Appendix. Ramp lag across a die stack in thermocompression bonding

A.1 Model and conventions

A stack of n identical dies is heated from above by a bonding tool. The dies are numbered from k = 1 (top) to k = n (bottom), and each has a uniform temperature Tₖ and a heat capacity C. Neighbouring dies are joined by a thermal resistance R. The contact between the tool and the top die counts as one more resistance R, so the chain has n capacities and n resistances.

The premises are that R and C are constant, that the joints store no heat, that no melting or curing takes up or releases heat, and that no heat leaves through the sides or the base. The stack and the tool start at a common temperature Tₛ. From time t = 0 the tool follows T₀ = Tₛ + rt with a constant rate r > 0.

The energy balance of die k is

C dTₖ/dt = (Tₖ₋₁ − Tₖ)/R − (Tₖ − Tₖ₊₁)/R,   (A1)

where the convention Tₙ₊₁ = Tₙ expresses the insulated base. Define the lag θₖ = T₀ − Tₖ, the time constant τ = RC, the reduced time s = t/τ and the reduced lag uₖ = θₖ/(rτ). Since dθₖ/dt = r − dTₖ/dt, Eq. (A1) becomes

duₖ/ds = 1 − (2uₖ − uₖ₋₁ − uₖ₊₁),   (A2)

with u₀ = 0, uₙ₊₁ = uₙ and uₖ(0) = 0. In vector form this is du/ds = b − Mu, with b = (1, …, 1). The symmetric tridiagonal matrix M has −1 beside the diagonal and 2 on it, except that its last diagonal entry is 1.

A.2 The smallest stack: two dies

A single die gives u₁ = 1 − exp(−s), whose limit 1 fits the laws n, n² and n(n + 1)/2 alike. For two dies these laws give 2, 4 and 3, so n = 2 is the smallest stack that separates them. Its equations are

du₁/ds = 1 − 2u₁ + u₂,
du₂/ds = 1 + u₁ − u₂.   (A3)

Setting the derivatives to zero gives the steady solution (u₁, u₂) = (2, 3). Deviations from it decay with the eigenvalues of M, which satisfy λ² − 3λ + 1 = 0:

λ₋ = (3 − √5)/2,   λ₊ = (3 + √5)/2.

The corresponding eigenvectors are (1, (1 + √5)/2) and (1, (1 − √5)/2). The initial condition requires the deviation to equal −(2, 3) at s = 0, and the vector (2, 3) is the sum of the two eigenvectors with weights 1 + 2/√5 and 1 − 2/√5. Hence

u₁ = 2 − (1 + 2/√5) exp(−λ₋s) − (1 − 2/√5) exp(−λ₊s),
u₂ = 3 − [3/2 + 7/(2√5)] exp(−λ₋s) − [3/2 − 7/(2√5)] exp(−λ₊s).   (A4)

The decay rates are λ₋ = 0.3820 and λ₊ = 2.618, and the two square brackets equal 3.0652 and -0.0652. Both exponentials decay, so the lag of the bottom die tends to 3rRC.

In this limit both dies warm at the rate r, and each absorbs the power Cr. The lower joint feeds one die and drops the temperature by rRC. The tool contact feeds two dies and drops it by 2rRC. The factor 3 is the sum 1 + 2.

A.3 The general statement

In the steady ramp of n dies, the resistance just above die j feeds the n − j + 1 dies from j to n. It carries the power (n − j + 1)Cr and drops the temperature by (n − j + 1)rRC. Adding the drops from j = 1 to k gives

θₖ(∞) = rRC k(2n − k + 1)/2,   (A5)

and for the bottom die

θₙ(∞) = rRC n(n + 1)/2.   (A6)

For n = 2, Eq. (A5) gives 2rRC and 3rRC, the limits of Eq. (A4). In the steady ramp the bottom die repeats the temperature history of the tool with the delay θₙ(∞)/r = RC n(n + 1)/2, which is independent of r.

The tool contact contributes nrRC to Eq. (A6), and the remaining rRC n(n − 1)/2 lies between the top and bottom dies. If the contact has a different resistance R′, the same sum gives θₙ(∞) = rC[nR′ + R n(n − 1)/2].

The approach to Eq. (A6) follows from the modes of M. The vector with components sin(kq) vanishes at k = 0 and satisfies the interior rows of the eigenvalue equation with λ = 4 sin²(q/2). The base condition sin((n + 1)q) = sin(nq) requires cos((n + 1/2)q) = 0, so

qₘ = (2m − 1)π/(2n + 1),   λₘ = 4 sin²(qₘ/2),   m = 1, …, n.   (A7)

These eigenvalues are positive and distinct, and the modes are orthogonal with squared norm Σₖ sin²(kqₘ) = (2n + 1)/4. Adding the rows of the eigenvalue equation gives λₘ Σₖ sin(kqₘ) = sin qₘ, so the components of mode m sum to (1/2) cot(qₘ/2). The weight of this mode in b is therefore βₘ = 2 cot(qₘ/2)/(2n + 1), and its amplitude in u grows from zero as βₘ[1 − exp(−λₘs)]/λₘ. At the bottom die sin(nqₘ) = (−1)ᵐ⁺¹ cos(qₘ/2), which gives

uₙ(s) = Σₘ Aₘ[1 − exp(−λₘs)],
Aₘ = (−1)ᵐ⁺¹ cos²(qₘ/2) / [2(2n + 1) sin³(qₘ/2)].   (A8)

The limit s → ∞ must agree with Eq. (A6), so Σₘ Aₘ = n(n + 1)/2. For n = 2, Eqs. (A7) and (A8) return λ₋, λ₊ and the two square brackets of Eq. (A4).

The steady lag is also an upper bound. The derivative w = du/ds obeys dw/ds = −Mw with w(0) = b, so w = exp(−2s) exp[(2I − M)s] b, where I is the unit matrix. The matrix 2I − M has no negative entry, so the exponential series makes every component of w positive. Each lag thus rises monotonically from zero towards its value in Eq. (A5).

A.4 Numbers for a four-die memory stack

Consider a model memory stack whose dies are joined by SnAg microbumps embedded in a polymer film. All dimensions and material parameters are assumed round values, and the results are those of the model.

Each die has an assumed area S = 100 mm², thickness d = 50 µm and volumetric heat capacity cᵥ = 1.6 J/(cm³ K). Each joint has an assumed height h = 20 µm, with bumps covering an assumed fraction f = 0.5% of the area. The assumed conductivities are κ₁ = 50 W/(m K) for the bumps and κ₂ = 0.2 W/(m K) for the film. Bumps and film are taken to conduct in parallel, with no boundary resistance, and the tool contact is assigned the same R as a joint. Then

C = cᵥSd = 8 mJ/K,
R = h/{S[fκ₁ + (1 − f)κ₂]} = 0.445 K/W,
τ = RC = 3.56 ms.

The area cancels from τ. At a ramp rate r = 200 K/s the unit of lag is rτ = 0.713 K.

For n = 4, Eq. (A5) gives steady lags of 4, 7, 9 and 10 times rτ. From top to bottom these are 2.85 K, 4.99 K, 6.41 K and 7.13 K. The tool supplies the power 4Cr = 6.40 W, and the bottom die runs 35.6 ms behind it. A two-die stack with the same parameters has a bottom lag of 2.14 K, so doubling the number of dies multiplies the lag by 10/3.

The four modes follow from Eqs. (A7) and (A8):

m | qₘ | λₘ | τ/λₘ (ms) | Aₘ
1 | π/9 | 0.1206 | 29.5 | 10.2901
2 | π/3 | 1 | 3.56 | −1/3
3 | 5π/9 | 2.3473 | 1.52 | 0.0511
4 | 7π/9 | 3.5321 | 1.01 | -0.0078

The amplitudes sum to 10, as Eq. (A6) requires. The lag of the bottom die, from Eq. (A4) for two dies and Eq. (A8) for four, develops as follows:

t (ms) | two dies (K) | four dies (K)
5 | 0.86 | 0.99
20 | 1.88 | 3.40
50 | 2.13 | 5.78
100 | 2.14 | 6.88
∞, Eq. (A6) | 2.14 | 7.13

The lag reaches 99% of its steady value after 43.2 ms for two dies and 137 ms for four. A ramp through 100 K, with the bumps taken to remain solid, lasts 500 ms, longer than either time. At its end the four-die lag falls short of Eq. (A6) by 3.3 × 10⁻⁷ K.

The time t since the start of the ramp is varied in the plot, which shows the lag of the bottom die for two and four dies at r = 200 K/s and τ = 3.56 ms. Both curves start with the slope r and rise monotonically towards the steady lags of Eq. (A6), 3rτ = 2.14 K and 10rτ = 7.13 K. The four-die stack also settles later, because its slowest mode has a time constant of 29.5 ms, against 9.33 ms for two dies.

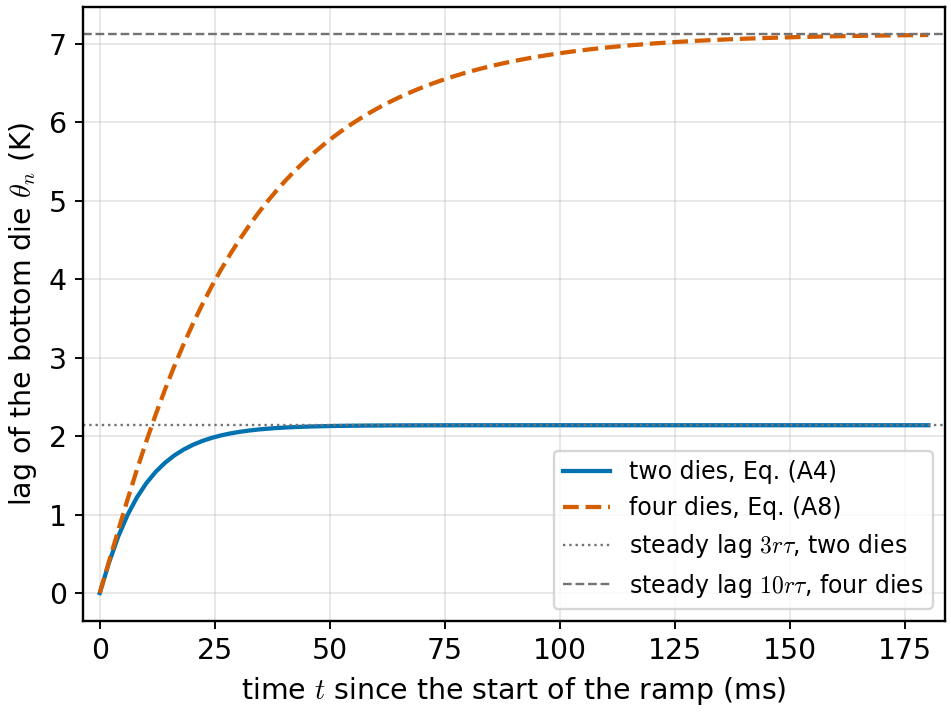

Because the lag rises monotonically, the bottom die stays within a tolerance Δ of the tool throughout a ramp of any length if

r ≤ 2Δ/[RC n(n + 1)].   (A9)

For Δ = 5 K the model allows 468 K/s with two dies and 140 K/s with four.